# Perfect pairing in coupled cluster form

The perfect-pairing wavefunction of generalised valence bond theory (GVB-PP) is an antisymmetrised product of two-electron functions, called geminals, one for each electron pair. On this page we write it as a coupled cluster exponential and show that projecting the Schrödinger equation gives one independent quadratic equation per electron pair.

## Premises and conventions

**Hamiltonian.** We treat $2N$ nonrelativistic electrons with fixed nuclei, in atomic units (bohr, hartree). The spatial orbitals $\phi_p$ are real, orthonormal and held fixed. With spin labels $\sigma,\sigma'$,

$$
H=E_{\rm nuc}+\sum_{pq,\sigma}h_{pq}\,a^\dagger_{p\sigma}a_{q\sigma}+\frac12\sum_{pqrs,\sigma\sigma'}(pq|rs)\,a^\dagger_{p\sigma}a^\dagger_{r\sigma'}a_{s\sigma'}a_{q\sigma}.
$$

Here $E_{\rm nuc}$ is the nuclear repulsion, $h_{pq}$ contains the kinetic energy and nuclear attraction, and $(pq|rs)$ is the Coulomb integral between the distributions $\phi_p\phi_q$ and $\phi_r\phi_s$. We abbreviate

$$
J_{pq}=(pp|qq),\qquad K_{pq}=(pq|pq),\qquad G_{pq}=2J_{pq}-K_{pq}.
$$

All three are symmetric, and $G_{pp}=J_{pp}$.

**Reference.** The operator $P_p^\dagger=a^\dagger_{p\alpha}a^\dagger_{p\beta}$ creates a pair in orbital $p$, and its adjoint $P_p$ removes one. The reference is the closed-shell determinant

$$
|\Phi_0\rangle=\prod_{i=1}^N P_i^\dagger\,|{\rm vac}\rangle .
$$

The indices $i,j$ run over its occupied orbitals, which need not be Hartree–Fock orbitals.

**Pairing.** Each occupied orbital $i$ has one empty partner $i^\ast$, and different orbitals have different partners. The integral $K_i\equiv K_{ii^\ast}$ is the Coulomb self-energy of $\phi_i\phi_{i^\ast}$. We require this product not to vanish identically, so that $K_i>0$.

**Cluster operator.** With one real amplitude per pair,

$$
T=\sum_i t_i\,\tau_i,\qquad \tau_i=P^\dagger_{i^\ast}P_i,\qquad |\Psi\rangle=e^T|\Phi_0\rangle .
$$

**Projection.** With $|\Phi_i\rangle=\tau_i|\Phi_0\rangle$, the energy and amplitudes are defined by

$$
E=\langle\Phi_0|e^{-T}He^T|\Phi_0\rangle,\qquad 0=\langle\Phi_i|e^{-T}He^T|\Phi_0\rangle. \tag{1}
$$

## Step 1: The exponential factorises

A pair operator contains two fermion operators, so pair operators on different orbitals commute. Different $\tau_i$ share no orbital and therefore commute too. The Pauli principle gives $(P_p^\dagger)^2=0$, hence $\tau_i^2=0$. The exponential splits into factors, and each series stops after its linear term:

$$
e^T=\prod_i e^{t_i\tau_i}=\prod_i(1+t_i\tau_i).
$$

Move each factor next to its own $P_i^\dagger$ in $|\Phi_0\rangle$. Since $P_iP_i^\dagger$ acts as the identity when orbital $i$ is empty,

$$
|\Psi\rangle=\prod_i\left(P_i^\dagger+t_iP_{i^\ast}^\dagger\right)|{\rm vac}\rangle. \tag{2}
$$

Each factor creates a spin singlet with spatial function $\phi_i(1)\phi_i(2)+t_i\,\phi_{i^\ast}(1)\phi_{i^\ast}(2)$. Different geminals are built from mutually orthogonal orbitals.

To see the valence bond form, take $t_i<0$, as Step 5 will give. Put $c_i=\sqrt{-t_i}$ and define the normalised orbitals

$$
u_i=\frac{\phi_i+c_i\phi_{i^\ast}}{\sqrt{1+c_i^2}},\qquad v_i=\frac{\phi_i-c_i\phi_{i^\ast}}{\sqrt{1+c_i^2}}.
$$

The cross terms cancel in the symmetrised product:

$$
u_i(1)v_i(2)+v_i(1)u_i(2)=\frac{2}{1-t_i}\left[\phi_i(1)\phi_i(2)+t_i\,\phi_{i^\ast}(1)\phi_{i^\ast}(2)\right].
$$

Each geminal thus couples two orbitals to a singlet, and their overlap is

$$
s_i=\langle u_i|v_i\rangle=\frac{1+t_i}{1-t_i}.
$$

Equation (2) is therefore the GVB-PP product, normalised so that $\langle\Phi_0|\Psi\rangle=1$.

## Step 2: Matrix elements between paired determinants

For a subset $A$ of the pairs, let $|\Phi_A\rangle=\prod_{i\in A}\tau_i|\Phi_0\rangle$. These $2^N$ determinants are orthonormal, and multiplying out (2) gives

$$
|\Psi\rangle=\sum_A\Big(\prod_{i\in A}t_i\Big)|\Phi_A\rangle. \tag{3}
$$

They are built from one orthonormal orbital set, so the Slater–Condon rules apply. There are three cases.

1. If two determinants differ in the state of two or more pairs, they differ in at least four spin orbitals. The two-electron operator $H$ has no matrix element between them.
2. If they differ in pair $i$ alone, the spin orbitals $i\alpha,i\beta$ are replaced by $i^\ast\alpha,i^\ast\beta$. The direct integral is $(i^\ast i|i^\ast i)=K_i$, and the exchange integral vanishes by spin orthogonality. Commuting pair operators introduce no sign, so the matrix element is $K_i$, whatever the state of the other pairs.
3. On the diagonal, each filled orbital contributes $2h_{pp}+J_{pp}$, and each two distinct filled orbitals contribute $4J_{pq}-2K_{pq}=G_{pq}+G_{qp}$.

Writing $m_p=1$ for a filled orbital and $m_p=0$ for an empty one, the diagonal element is

$$
E_A=E_{\rm nuc}+2\sum_p h_{pp}m_p+\sum_{pq}G_{pq}m_pm_q. \tag{4}
$$

## Step 3: The energy cost of exciting pairs

The diagonal elements of the Fock matrix of the reference are

$$
f_{pp}=h_{pp}+\sum_j G_{pj}.
$$

For the empty set $A$, equation (4) gives the reference energy

$$
E_{\rm ref}=E_{\rm nuc}+\sum_i(h_{ii}+f_{ii}).
$$

For any other $A$, the occupations change by $\Delta_i=-1$ and $\Delta_{i^\ast}=+1$ for each $i\in A$. Expanding the quadratic form (4) and using the symmetry of $G$,

$$
E_A-E_{\rm ref}=2\sum_p f_{pp}\Delta_p+\sum_{pq}G_{pq}\Delta_p\Delta_q .
$$

The terms that involve pair $i$ alone add up to $2(f_{i^\ast i^\ast}-f_{ii})+G_{ii}+G_{i^\ast i^\ast}-2G_{ii^\ast}$. Inserting the definition of $G$, this sum is

$$
W_i=2(f_{i^\ast i^\ast}-f_{ii})+J_{ii}+J_{i^\ast i^\ast}-4J_{ii^\ast}+2K_i. \tag{5}
$$

The terms that involve two different pairs add up to

$$
V_{ij}=2\left(G_{i^\ast j^\ast}-G_{i^\ast j}-G_{ij^\ast}+G_{ij}\right).
$$

Hence

$$
E_A=E_{\rm ref}+\sum_{i\in A}W_i+\sum_{i<j\,\in A}V_{ij}. \tag{6}
$$

In particular, $W_i=\langle\Phi_i|H|\Phi_i\rangle-E_{\rm ref}$ is the energy needed to move pair $i$ into its partner orbital while the others stay in place.

## Step 4: The projected equations decouple

Acting to the left, $T$ removes an excitation: $\langle\Phi_0|T=0$ and $\langle\Phi_i|T=t_i\langle\Phi_0|$. It follows that

$$
\langle\Phi_0|e^{-T}=\langle\Phi_0|,\qquad \langle\Phi_i|e^{-T}=\langle\Phi_i|-t_i\langle\Phi_0|,
$$

and the conditions (1) become

$$
E=\langle\Phi_0|H|\Psi\rangle,\qquad \langle\Phi_i|H|\Psi\rangle=E\,t_i .
$$

Both bras and the ket lie in the span of the $\Phi_A$, so Step 2 supplies every matrix element we need.

The reference couples to itself and to each $\Phi_j$, whose coefficient in (3) is $t_j$. The energy is therefore

$$
\boxed{E=E_{\rm ref}+\sum_i K_it_i} \tag{7}
$$

The determinant $\Phi_i$ couples to $\Phi_0$, to itself, and to each $\Phi_{\{i,j\}}$ with $j\ne i$. Their coefficients are $1$, $t_i$ and $t_it_j$. Using (7) on the right-hand side,

$$
K_i+(E_{\rm ref}+W_i)\,t_i+t_i\sum_{j\ne i}K_jt_j=t_i\Big(E_{\rm ref}+K_it_i+\sum_{j\ne i}K_jt_j\Big).
$$

The reference energy cancels. The sum over the other pairs cancels as well, because the exponential makes the coefficient of $\Phi_{\{i,j\}}$ the product $t_it_j$. What remains is

$$
\boxed{K_i+W_it_i-K_it_i^2=0} \tag{8}
$$

No other amplitude appears. At fixed orbitals, the other pairs act on pair $i$ through their reference Coulomb and exchange field, which is contained in the Fock elements of $W_i$.

## Step 5: Choosing the root

The two roots of (8) are real and have product $-1$, so one is negative and one is positive. Since $K_i>0$ and (7) is a sum of separate terms, the lowest of the $2^N$ solutions takes the negative root for every pair:

$$
t_i=\frac{W_i-\sqrt{W_i^2+4K_i^2}}{2K_i},\qquad E=E_{\rm ref}+\frac12\sum_i\left(W_i-\sqrt{W_i^2+4K_i^2}\right). \tag{9}
$$

For $W_i>2K_i$, expanding the square root gives $t_i=-K_i/W_i+(K_i/W_i)^3-\dots$. At $W_i=0$, where $\Phi_0$ and $\Phi_i$ are degenerate, (9) stays finite and gives $t_i=-1$. The pair then contributes $-K_i$ to the energy, and its valence bond orbitals are orthogonal, $s_i=0$.

The amplitude $-t_i$, plotted against $W_i/K_i$ on logarithmic axes, follows the leading term $K_i/W_i$ at large ratios but levels off towards 1 below $W_i=2K_i$, where that term keeps growing. The overlap $s_i$, which also depends on this ratio alone, falls from nearly 1 towards 0 as the ratio decreases. The end pairs of the hydrogen chain treated below lie at $W_i/K_i$ = 8.6, where the leading term is still a good approximation.

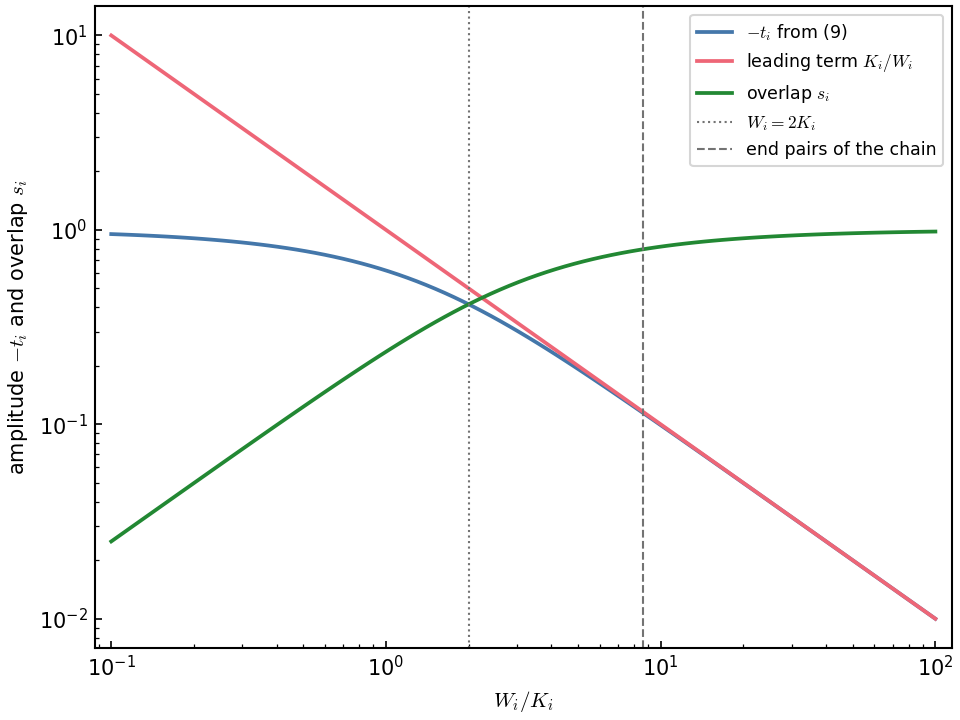

## Step 6: Relation to the expectation value

Within the span of the $\Phi_A$, each pair is a two-state system. By Step 2 and (6), the matrix of $H$ in this space is

$$
E_{\rm ref}+\sum_iM_i+\sum_{i<j}V_{ij}\,n_in_j,\qquad M_i=\begin{pmatrix}0&K_i\\K_i&W_i\end{pmatrix},\qquad n_i=\begin{pmatrix}0&0\\0&1\end{pmatrix},
$$

where $M_i$ and $n_i$ act on pair $i$. The state $\Psi$ is the tensor product of the vectors $(1,t_i)$, so averages over different pairs factorise. With $\rho_i=\langle n_i\rangle=t_i^2/(1+t_i^2)$, the normalised expectation value for any amplitudes is

$$
\langle H\rangle=E_{\rm ref}+\sum_i\frac{2K_it_i+W_it_i^2}{1+t_i^2}+\sum_{i<j}V_{ij}\rho_i\rho_j .
$$

Equation (8) states that $(1,t_i)$ is an eigenvector of $M_i$ with eigenvalue $K_it_i$. At the projected amplitudes, therefore,

$$
\langle H\rangle=E+\sum_{i<j}V_{ij}\rho_i\rho_j. \tag{10}
$$

The variational principle makes $\langle H\rangle$ an upper bound to the ground-state energy. The projected energy $E$ differs from that bound by a term that begins at fourth order in the amplitudes.

## Illustration: a chain of three hydrogen pairs

Place six hydrogen atoms at positions $z_\mu$ on a line, with a distance of 1.5 bohr inside each dimer and 3.0 bohr between the facing atoms of neighbouring dimers. Each atom carries one normalised Gaussian $\chi_\mu\propto e^{-\zeta r^2}$ with an assumed exponent $\zeta$ of 0.4 bohr$^{-2}$. The numbers below belong to this model basis.

Let $R_{\mu\nu}=|z_\mu-z_\nu|$ and $z_{\mu\nu}=(z_\mu+z_\nu)/2$. Define $b(a,x)=\operatorname{erf}(\sqrt a\,x)/x$, with $b(a,0)=2\sqrt{a/\pi}$. The Gaussian product theorem gives the overlap and the integrals:

$$
S_{\mu\nu}=e^{-\zeta R_{\mu\nu}^2/2},\qquad (\mu\nu|\kappa\lambda)=S_{\mu\nu}S_{\kappa\lambda}\,b\big(\zeta,|z_{\mu\nu}-z_{\kappa\lambda}|\big),
$$

$$
h_{\mu\nu}=S_{\mu\nu}\Big[\frac{\zeta}{2}\big(3-\zeta R_{\mu\nu}^2\big)-\sum_{\kappa}b\big(2\zeta,|z_{\mu\nu}-z_\kappa|\big)\Big].
$$

We orthonormalise symmetrically, $\tilde\chi_\mu=\sum_\nu\chi_\nu(S^{-1/2})_{\nu\mu}$, and give dimer $i$ the bonding and antibonding orbitals

$$
\phi_i=\frac{\tilde\chi_{2i-1}+\tilde\chi_{2i}}{\sqrt2},\qquad \phi_{i^\ast}=\frac{\tilde\chi_{2i-1}-\tilde\chi_{2i}}{\sqrt2}.
$$

Transforming the integrals to these orbitals and applying (5) and (9) gives the table. Pairs 1 and 3 are equivalent by reflection, and energies are in hartree.

| Quantity | End pairs (1, 3) | Middle pair (2) |
|---|---|---|
| $f_{i^\ast i^\ast}-f_{ii}$ | 1.0072 | 1.0342 |
| $J_{ii}$ | 0.6620 | 0.6651 |
| $J_{i^\ast i^\ast}$ | 0.5691 | 0.5729 |
| $J_{ii^\ast}$ | 0.5773 | 0.5816 |
| $K_i$ | 0.1409 | 0.1414 |
| $W_i$ | 1.2180 | 1.2629 |
| Amplitude $t_i$ | -0.1142 | -0.1106 |
| Pair energy $K_it_i$ | -0.01609 | -0.01563 |
| Overlap $s_i$ | 0.795 | 0.801 |

The reference energy, including nuclear repulsion, is -2.90096 hartree. The three pair energies add up to -0.04782 hartree, so (7) gives a total energy $E$ of -2.94878 hartree.

The couplings between excited pairs are 0.00539 hartree for $V_{12}=V_{23}$ and 5.38 × 10⁻⁴ hartree for $V_{13}$. With these, (10) gives 1.77 × 10⁻⁶ hartree for $\langle H\rangle-E$. Building the $8\times8$ Hamiltonian matrix from Step 2 and averaging it directly over the state (3) gives the same difference, 1.77 × 10⁻⁶ hartree.